Field-direction control of the Ising exchange: a wrong attempt and its repair

1. Model and question

Two holes sit in neighbouring quantum dots of a planar Ge/SiGe well. The well lies in the x–y plane and z is the growth direction. Each hole is described by a pseudospin 1/2, called its spin below, with operators s₁ = (σ/2)⊗1 and s₂ = 1⊗(σ/2), where σ is the vector of Pauli matrices. The applied field has magnitude B and points along the unit vector n. The premise for all that follows is the Hamiltonian

H = μ_B B (g₁n)·s₁ + μ_B B (g₂n)·s₂ + J s₁·(R s₂).   (1)

Here μ_B is the Bohr magneton, and the g-tensor gᵢ is a real 3 × 3 matrix that turns a laboratory vector into a vector in the spin space of dot i. The exchange strength J is positive. The spin-orbit rotation R is a proper rotation matrix that carries spin directions of dot 2 into those of dot 1. We take g₁, g₂, J and R to be independent of the field.

All device parameters are assumed, so the numerical results belong to this model and are not measured properties of Ge/SiGe. The tensors are gᵢ = diag(pᵢ, pᵢ, qᵢ), with assumed values p₁ = 0.1, q₁ = 8, p₂ = 0.5 and q₂ = 10. The assumed exchange is J/h = 10 MHz, where h is Planck's constant. R is a right-handed rotation about y through an assumed angle γ = 60°:

R (v_x, v_y, v_z) = (v_x cos γ + v_z sin γ, v_y, −v_x sin γ + v_z cos γ).   (2)

A unit vector (cos β, 0, sin β) is said to have elevation β. By (2), R lowers its elevation to β − γ. The field lies in the x–z plane at elevation θ, called the tilt:

n = (cos θ, 0, sin θ), with −π/2 < θ < π/2.

The working point is B = 0.1 T and θ = 2°.

We want to reduce (1) to the Ising form

H_Ising = E₁ s₁Z + E₂ s₂Z + K s₁Z s₂Z,   (3)

where sᵢZ is the component of spin i along its quantisation axis, with eigenvalues mᵢ = ±1/2, and E₁, E₂ > 0 are the Zeeman energies. The question is the value of K and its dependence on the tilt.

Stop and predict. Which combination of the four energy levels isolates K?

The levels of (3) are ε = E₁m₁ + E₂m₂ + Km₁m₂. Write ↑ for m = +1/2 and ↓ for m = −1/2, with spin 1 first. The Zeeman energies cancel in

ζ = ε(↑↑) + ε(↓↓) − ε(↑↓) − ε(↓↑),   (4)

and the four exchange contributions add to ζ = K. Thus ζ/h is the change in the resonance frequency of spin 1 when spin 2 is turned from down to up. For |K| below both Zeeman energies, ↑↑ is the highest level and ↓↓ the lowest. Then ζ is the sum of the outer two levels minus the sum of the inner two, and in this form it can be computed from (1) without choosing any axes.

2. The wrong attempt

This attempt is wrong. One of its four lines is false, and so is its answer. Try to find the line as you read.

Line W1. An operator a·s has eigenvalues ±|a|/2, so the Zeeman energies are

Eᵢ = μ_B B |gᵢn| = μ_B B √(pᵢ² cos²θ + qᵢ² sin²θ).

At the working point E₁/h = 415 MHz and E₂/h = 853 MHz. The smallest of E₁, E₂ and E₂ − E₁ is 41.5 times J, so we treat the exchange as a perturbation.

Line W2. Each spin is quantised along the applied field, so the Zeeman part of the Hamiltonian is E₁ n·s₁ + E₂ n·s₂.

Line W3. In the product eigenstates of this Zeeman part, the mean value of sᵢ is mᵢn. The first-order exchange energy is J m₁m₂ n·(Rn), so K = J n·(Rn).

Line W4. The vector n has elevation θ and Rn has elevation θ − γ. Their scalar product is cos γ.

The wrong answer is therefore

J_wrong = J cos γ, or J_wrong/h = 5.00 MHz.

It says that the coupling is positive, is the same at every tilt, and does not depend on the g-tensors.

3. The symptom

Stop and predict. How can you test this answer without repeating its reasoning?

Write (1) as a 4 × 4 matrix and diagonalise it numerically. At the working point the four levels, divided by h and in ascending order, are

-634.324, -218.782, 219.251 and 633.856 MHz.

The outer pair minus the inner pair gives ζ/h = -0.937 MHz. The attempt has missed both the magnitude and the sign.

Stop and predict. If higher orders in J were to blame, what would a stronger field do to the discrepancy?

It would shrink it, because every Zeeman energy denominator grows in proportion to B. Yet with ten times the field, in the same direction, diagonalisation gives ζ/h = -0.937 MHz. The discrepancy remains, which points to the first-order term itself.

A second test needs no numerical work. We are free to choose the spin basis in each dot. For a proper rotation Q, the operators s₂′ = Q s₂ are related to s₂ by a unitary transformation. In terms of them, (1) keeps its form with the replacements

g₂ → Q g₂ and R → R Qᵀ,   (5)

where ᵀ denotes the transpose. The levels are unchanged, and so is ζ.

Stop and predict. Choose Q = R and apply lines W1 to W3 to the rewritten Hamiltonian. What comes out?

A rotation preserves length, so W1 gives the same Zeeman energies. The new spin-orbit rotation is the identity, so W3 gives K = J n·n = J. The same recipe has produced 5.00 MHz in one basis and 10.00 MHz in another, for one and the same spectrum. This is the decisive symptom: a combination of energy levels cannot depend on the choice of basis.

4. The faulty line

Stop and predict. Which line has to go?

W1 is the eigenvalue formula for a spin 1/2, and W4 follows from (2). To test W3, add the full exchange term to the Zeeman part written in W2 and diagonalise. The result is ζ/h = 4.999 MHz, close to J_wrong/h. So W3 and W4 solve the problem that W2 hands to them.

The faulty line is W2. It keeps the length of the vector gᵢn but replaces its direction by n. The spin commutation relations give

[n·sᵢ, (gᵢn)·sᵢ] = i (n × gᵢn)·sᵢ,

where the prefactor i is the imaginary unit. The spin component along the applied field is therefore conserved by the true Zeeman term when gᵢn lies along the line of n, and is not conserved otherwise. The axis that belongs in W2 is the direction of the effective Zeeman field,

bᵢ = gᵢn / |gᵢn|.   (6)

Stop and predict. The field is 2° out of the plane. How far out of the plane are b₁ and b₂?

Since gᵢn = (pᵢ cos θ, 0, qᵢ sin θ), the elevation βᵢ of bᵢ obeys

tan βᵢ = rᵢ tan θ, with rᵢ = qᵢ/pᵢ.   (7)

The anisotropy ratios of the model are r₁ = 80 and r₂ = 20. They give β₁ = 70.3° and β₂ = 34.9°. A small tilt does not make these angles small: that takes rᵢ|tan θ| ≪ 1.

The part of the effective Zeeman field perpendicular to n has magnitude Eᵢ sin(βᵢ − θ) in energy units. Divided by h, it is 386 MHz in dot 1 and 464 MHz in dot 2. Line W2 has turned these components onto n, although each is more than ten times the exchange being calculated.

At J = 0 the false Zeeman term and the true one have the same levels, ±E₁/2 ± E₂/2. A check of the uncoupled resonance frequencies therefore cannot reveal the slip.

5. The mended derivation

With (6), and with Eᵢ from W1, the Hamiltonian (1) reads

H = E₁ b₁·s₁ + E₂ b₂·s₂ + J s₁·(R s₂).

Stop and predict. Which change of basis makes the exchange isotropic, and where does R go?

Take s₂′ = R s₂. Because R preserves scalar products, b₂·s₂ = (R b₂)·s₂′. With d = R b₂,

H = E₁ b₁·s₁ + E₂ d·s₂′ + J s₁·s₂′.

The rotation has moved into the Zeeman axis of the second spin. The geometry is now fixed by a single angle Θ between 0 and π, defined by

cos Θ = b₁·d = b₁·(R b₂).

Give each spin a right-handed frame whose Z axis is its own Zeeman axis: b₁ for spin 1 and d for spin 2. Let both frames share the unit vector Y along b₁ × d. If b₁ and d are collinear, any unit vector perpendicular to them serves as Y. The remaining axes are X₁ = Y × b₁ and X₂ = Y × d, so that

d = b₁ cos Θ + X₁ sin Θ,
X₂ = X₁ cos Θ − b₁ sin Θ.

Expand s₁ in the first frame and s₂′ in the second, and label the components X, Y, Z. In particular s₁Z = b₁·s₁ and s₂Z = d·s₂′ = b₂·s₂. The scalar products of the axes give

s₁·s₂′ = cos Θ (s₁Z s₂Z + s₁X s₂X) + s₁Y s₂Y + sin Θ (s₁X s₂Z − s₁Z s₂X).

Introduce the raising and lowering operators sᵢ⁺ = sᵢX + i sᵢY and sᵢ⁻ = sᵢX − i sᵢY. Then

H = E₁ s₁Z + E₂ s₂Z + J cos Θ s₁Z s₂Z
  + J sin Θ (s₁X s₂Z − s₁Z s₂X)
  + (J/4)(1 + cos Θ)(s₁⁺s₂⁻ + s₁⁻s₂⁺)
  − (J/4)(1 − cos Θ)(s₁⁺s₂⁺ + s₁⁻s₂⁻).   (8)

No term has been dropped so far.

Stop and predict. The last three lines of (8) flip spins. Which energy gap does each process have to bridge?

A flip of spin 1 alone has a matrix element of magnitude (J/4) sin Θ and bridges E₁. A flip of spin 2 alone has the same magnitude and bridges E₂. The interchange of ↑↓ and ↓↑ has the element (J/4)(1 + cos Θ) and bridges |E₁ − E₂|. The double flip between ↑↑ and ↓↓ has the magnitude (J/4)(1 − cos Θ) and bridges E₁ + E₂.

In nondegenerate perturbation theory, each process mixes the states with an amplitude equal to its matrix element divided by its gap. All these amplitudes are small when

J ≪ E₁, J ≪ E₂ and J ≪ |E₁ − E₂|.   (9)

At the working point the largest is 0.0060. The third condition is needed separately: for E₁ = E₂ and Θ ≠ π, the interchange term connects two degenerate states, however strong the field.

Under (9), first-order perturbation theory keeps the first line of (8). This is the Ising form (3), with K equal to

J∥ = J cos Θ = J b₁·(R b₂).   (10)

Stop and predict. Does (10) pass the basis test that the wrong attempt failed?

Under (5), b₂ becomes Q b₂ and R becomes R Qᵀ. The product R b₂ is unchanged, and so is J∥.

Stop and predict. Do the spin-flip terms change ζ at second order in J?

Let ηᵢ = 2mᵢ = ±1. Each state is connected to the three others. Summing squared matrix elements over energy differences gives its second-order shift,

ε⁽²⁾ = (J²/16) [ sin²Θ (η₁/E₁ + η₂/E₂) + (1 − η₁η₂ cos Θ)² / (η₁E₁ + η₂E₂) ].   (11)

This expression changes sign when both η₁ and η₂ are reversed. The shifts of ↑↑ and ↓↓ cancel in (4), and so do those of ↑↓ and ↓↑. Hence ζ = J∥ through second order in J.

The conditions (9) can be checked for all field directions at once in this model. Since qᵢ > pᵢ, we have Eᵢ ≥ μ_B B pᵢ. Also E₁ ≤ κE₂, where κ = 0.80 is the larger of p₁/p₂ and q₁/q₂. Therefore E₂ − E₁ ≥ (1 − κ) μ_B B p₂. At the working field these bounds keep every gap at or above 14.0 J, whatever the direction.

6. Steering the coupling with the field

Stop and predict. Use the elevations in (7) to evaluate (10). What takes the place of cos γ?

The vector b₁ has elevation β₁ and R b₂ has elevation β₂ − γ. With δ = β₁ − β₂,

J∥ = J cos(γ + δ).   (12)

At the working point δ = 35.4° and γ + δ = 95.4°, which is past a right angle. The mended answer is

J∥/h = -0.937 MHz.

It differs from the ζ/h found by diagonalisation by 0.62 kHz.

To follow the dependence on tilt, put t = tan θ. The subtraction formula for the tangent gives

tan δ = (r₁ − r₂) t / (1 + r₁r₂t²).   (13)

Stop and predict. Does δ keep growing as the field is lifted out of the plane?

It does not. At θ = 0 both axes lie along x, and as θ approaches π/2 both approach z, so δ vanishes at both ends. For r₁ > r₂ and t > 0, the inequality 1 + r₁r₂t² ≥ 2t√(r₁r₂) shows that δ is greatest at t = 1/√(r₁r₂), where

tan δ_max = (r₁ − r₂) / (2√(r₁r₂)).

In the model this happens at θ = 1.43°, with δ_max = 36.9°. There J∥/h reaches its minimum for this plane, −1.20 MHz.

Stop and predict. What must γ and δ_max satisfy for the coupling to change sign?

Take 0 < γ < π/2 and r₁ > r₂ > 0, as in the model. As the tilt varies, γ + δ covers the interval from γ − δ_max to γ + δ_max, which lies between −π/2 and π. The cosine in (12) therefore takes negative values if γ + δ_max > π/2, and takes none otherwise. The model has γ + δ_max = 96.9° and meets the condition.

The zeros occur at δ = π/2 − γ, that is, at tan δ = 1/tan γ. Inserting this in (13) gives

r₁r₂t² − (r₁ − r₂) t tan γ + 1 = 0,

with the roots

t = [ (r₁ − r₂) tan γ ± √((r₁ − r₂)² tan²γ − 4r₁r₂) ] / (2r₁r₂).   (14)

The coupling J∥ vanishes at θ = 0.673° and at θ = 3.05°, and it is negative between them. J itself has stayed fixed and positive throughout. At the zeros, b₁ is perpendicular to R b₂, and the spin-flip terms of (8) are still present, each with matrix elements of magnitude J/4.

Reversing the whole field reverses both b₁ and b₂ and leaves J∥ unchanged. Reversing the tilt is a different operation: it sends δ to −δ and gives J cos(γ − δ).

7. The size of the error

Subtracting (12) from the wrong answer gives

J_wrong − J∥ = J [cos γ − cos(γ + δ)] = 2J sin(δ/2) sin(γ + δ/2).   (15)

Stop and predict. Can a stronger field or a weaker exchange reduce this error as a fraction of J?

Neither can. The angle δ depends on the tilt and on the anisotropy ratios, and contains neither B nor J.

The table compares the wrong answer, the mended answer (12) and the value of ζ from diagonalising (1), all at B = 0.1 T. The last three columns are energies divided by h, in MHz.

tilt θ | δ | J_wrong | J∥ | ζ
-2.0° | -35.4° | 5.000 | 9.090 | 9.090
0° | 0° | 5.000 | 5.000 | 4.996
0.5° | 25.0° | 5.000 | 0.868 | 0.866
1.0° | 35.1° | 5.000 | -0.897 | -0.899
2.0° | 35.4° | 5.000 | -0.937 | -0.937
5.0° | 21.6° | 5.000 | 1.458 | 1.458

In every row J∥ and ζ differ by less than a thousandth of J. The wrong answer coincides with J∥ at θ = 0, where n is a principal axis of both tensors and b₁ = b₂ = n. A test at zero tilt would thus have let the slip pass. The slopes differ there, however. Equations (12) and (13) give dJ∥/dθ = −J (r₁ − r₂) sin γ at θ = 0, which corresponds to −9.07 MHz per degree, while the wrong answer has zero slope.

How far does the wrong answer stray as the field is tilted? The plot shows J∥/h and J_wrong/h against θ for J/h = 10 MHz and γ = 60°, with points for values of ζ/h from the table, at B = 0.1 T. The wrong answer stays at 5.00 MHz and meets the mended curve only at θ = 0, while the mended curve follows the points and is negative between θ = 0.673° and θ = 3.05°.

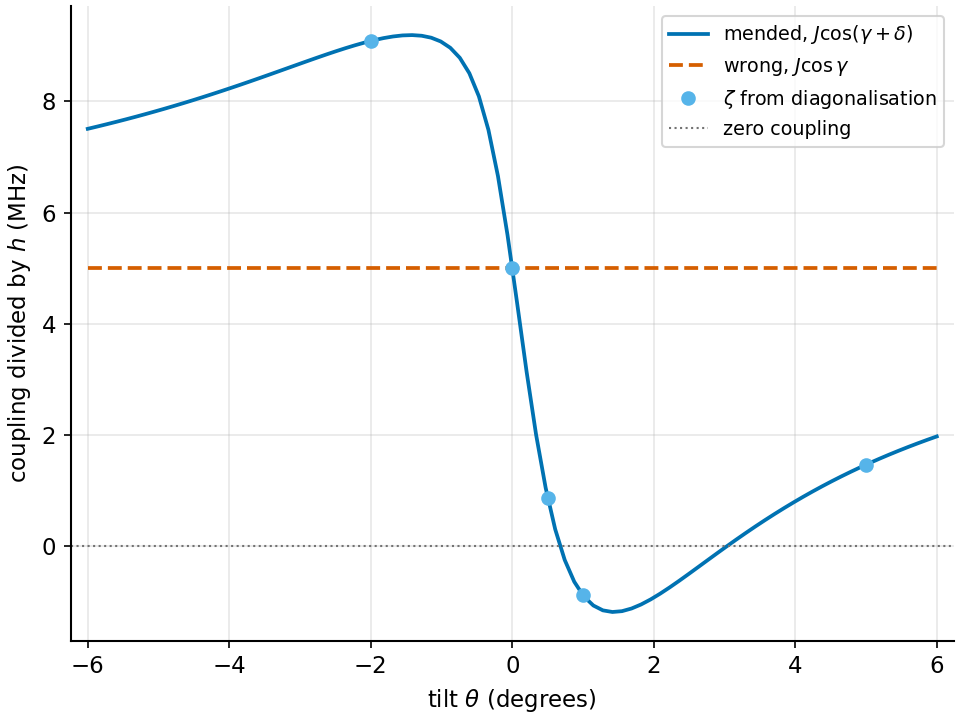

At the working point the error (15), divided by h, is 5.94 MHz, or 59% of J. The wrong answer has the opposite sign to J∥ and is 5.3 times as large in magnitude.

Stop and predict. You use J_wrong to time a conditional phase of π. What phase do you obtain?

During a time τ, each eigenstate of (3) acquires the factor exp(−iετ/ħ), with ħ = h/2π. Combining the four phases as in (4) gives exp(−iΦ), which defines the conditional phase Φ = Kτ/ħ. The wrong answer prescribes τ = h/(2J_wrong) = 100 ns. With K = J∥, that wait produces Φ = π J∥/J_wrong = −0.19 π. Reaching |Φ| = π takes h/(2|J∥|) = 534 ns.

8. A last prediction

Keep the device, the field strength and the tilt, but move the field into the y–z plane, so that n = (0, cos θ, sin θ).

Stop and predict. What do the wrong and the mended formulas give now? Would equal anisotropy ratios rescue the wrong one?

The tensors are isotropic in the plane, so the Zeeman energies and the angles (7) are unchanged, and bᵢ = (0, cos βᵢ, sin βᵢ). By (2), R b₂ = (sin β₂ sin γ, cos β₂, sin β₂ cos γ). Equation (10) gives

J∥ = J (cos β₁ cos β₂ + sin β₁ sin β₂ cos γ),

whereas line W3 gives J (cos²θ + sin²θ cos γ). Divided by h, the mended value is 5.46 MHz and the wrong one is 9.99 MHz. Diagonalisation of (1) gives ζ/h = 5.46 MHz.

Equal ratios r₁ = r₂ would make δ vanish and so hide the slip in the x–z plane. In the y–z plane they give β₁ = β₂ = β and J∥ = J [1 − (1 − cos γ) sin²β], against the wrong J [1 − (1 − cos γ) sin²θ]. For cos γ ≠ 1 these differ whenever sin²β ≠ sin²θ. Even when the two Zeeman axes are parallel to each other, the coupling must be computed from their direction, given by (6), and not from the direction of the applied field.